Dear colleague,

The rule for the best spacer length contains an assumption about doping that you can test: the silicon under the spacer is taken to be uniformly doped. If the doping instead falls exponentially towards the gate from the same edge value, the optimum spacer is shorter. In the example below, the least delay changes by a much smaller fraction than the spacer length.

**Where the assumption enters**

Let $s$ be the spacer length, equal on the source and drain sides. The delay is defined as total capacitance times total resistance,

$$\tau(s)=\left(C_0+\frac{a}{s}\right)(R_0+rs).$$

Here $a/s$ is the parallel-plate capacitance across both spacers and $rs$ is the resistance of both extensions. $C_0$ and $R_0$ do not depend on $s$, and all four constants are positive. Since $d\tau/ds=rC_0-aR_0/s^2$, the minimum lies at

$$s_0=\sqrt{\frac{aR_0}{rC_0}},\qquad \tau_0=\left(\sqrt{R_0C_0}+\sqrt{ar}\right)^2 .$$

The term $rs$ is where uniform doping enters. For full ionization, local neutrality, constant mobility $\mu$ and low bias, a slice $dx$ of an extension has resistance $dx/(q\mu N(x)A)$, where $N$ is the donor density and $A$ the total cross-section of the sheets. The integral over $x$ is proportional to $s$ for every $s$ only if $N$ is constant.

**Letting the doping fall**

Measure $x$ from the source or drain edge towards the gate, and let $N(x)=N_0e^{-x/\lambda}$ on each side. With $r=2/(q\mu N_0A)$, the two extensions in series give

$$R_{\rm ext}=r\int_0^s e^{x/\lambda}\,dx=r\lambda\left(e^{s/\lambda}-1\right)=rs+\frac{rs^2}{2\lambda}+\dots$$

The first correction is the quadratic term. To see its effect, use the scaled quantities

$$z=\frac{s}{s_0},\qquad u=\frac{s_0}{\lambda},\qquad p=\frac{rs_0}{R_0}=\frac{a}{C_0s_0}.$$

The two forms of $p$ agree by the definition of $s_0$. The delay becomes

$$\frac{\tau}{R_0C_0}=\left(1+\frac{p}{z}\right)\left(1+p\,\frac{e^{uz}-1}{u}\right),$$

and setting its derivative to zero gives

$$G(z)=(z^2+pz)e^{uz}-1-p\,\frac{e^{uz}-1}{u}=0 .$$

Because $G(0)=-1$ and $G'(z)=z(2+uz+up)e^{uz}>0$ for $z>0$, there is one optimum. Moreover, $(e^u-1)/u$ is the mean of $e^{uy}$ over $0<y<1$ and so is less than $e^u$. Hence $G(1)>e^u-1>0$, and the root lies below $z=1$. Within this model, a doping tail shortens the best spacer for any $\lambda$.

For small $u$, put $z=1+\zeta$ and keep first order in $u$ and $\zeta$:

$$2\zeta+p\zeta+u(1+p)=p\zeta+\tfrac12pu .$$

Therefore

$$\frac{\delta s}{s_0}=-\frac{s_0}{2\lambda}\left(1+\frac p2\right).$$

For the least delay, the shift in $s$ does not contribute at first order, because $\tau$ is stationary at $s_0$. What remains is the added resistance $rs_0^2/(2\lambda)$ divided by $R_0+rs_0$:

$$\frac{\delta\tau}{\tau_0}=\frac{s_0}{2\lambda}\,\frac{p}{1+p}.$$

**Size in a nanosheet transistor**

Take a model device with 3 silicon sheets, each 30 nm wide and 5 nm thick, and a gate area of 900 nm² facing the source or drain on each side. The assumed parameters are:

- SiOCN relative permittivity 5
- edge doping $N_0$ = 5 × 10¹⁹ cm⁻³ and mobility 100 cm²/(V s)
- $R_0$ = 5000 Ω and $C_0$ = 0.2 fF

These give $r$ = 55.5 Ω/nm and $p$ = 0.0665. With uniform doping the optimum is $s_0$ = 5.99 nm and the least delay is 1.14 ps.

The table compares the first correction with the numerical root of $G$ for three assumed decay lengths. Delay rises are relative to $\tau_0$.

| $\lambda$ (nm) | Best $s$, first order (nm) | Best $s$, full (nm) | Delay rise, first order (%) | Delay rise, full (%) |
|---:|---:|---:|---:|---:|
| 40 | 5.53 | 5.58 | 0.467 | 0.456 |
| 20 | 5.06 | 5.23 | 0.934 | 0.893 |
| 10 | 4.14 | 4.70 | 1.87 | 1.72 |

At $\lambda$ = 20 nm, the first correction shortens the spacer by 15.5 %, while the full exponential shortens it by 12.7 %. The first-order formula overstates the shortening in all three rows.

The delay is more forgiving. If you kept the uniform-doping length $s_0$ in the device with $\lambda$ = 20 nm, its delay would exceed that device's own minimum by 0.140 %. For this example device and the three decay lengths in the table, then, the doping tail changes the best spacer length by a larger fraction than the least delay.

The minimum of the delay moves to a shorter spacer and rises only slightly as the doping falls more steeply. The curves show the delay against $s$ for uniform doping and for $\lambda$ = 20 nm and 10 nm, with $R_0$ = 5000 Ω, $C_0$ = 0.2 fF and the other device parameters held at the values listed above. The vertical lines mark the best lengths for uniform doping and for $\lambda$ = 10 nm.

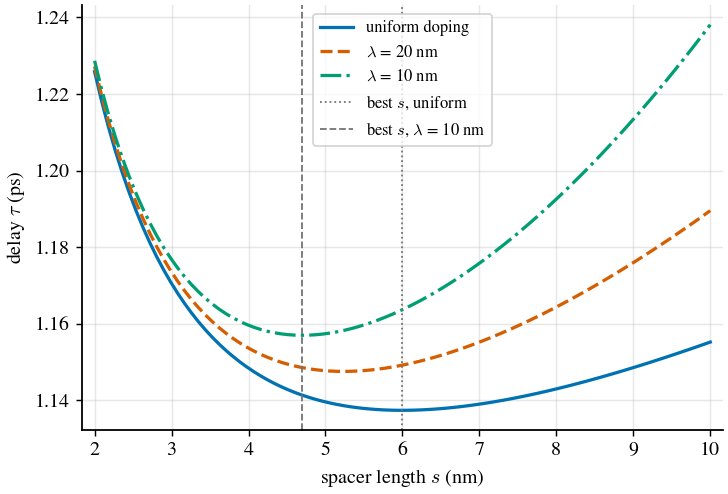

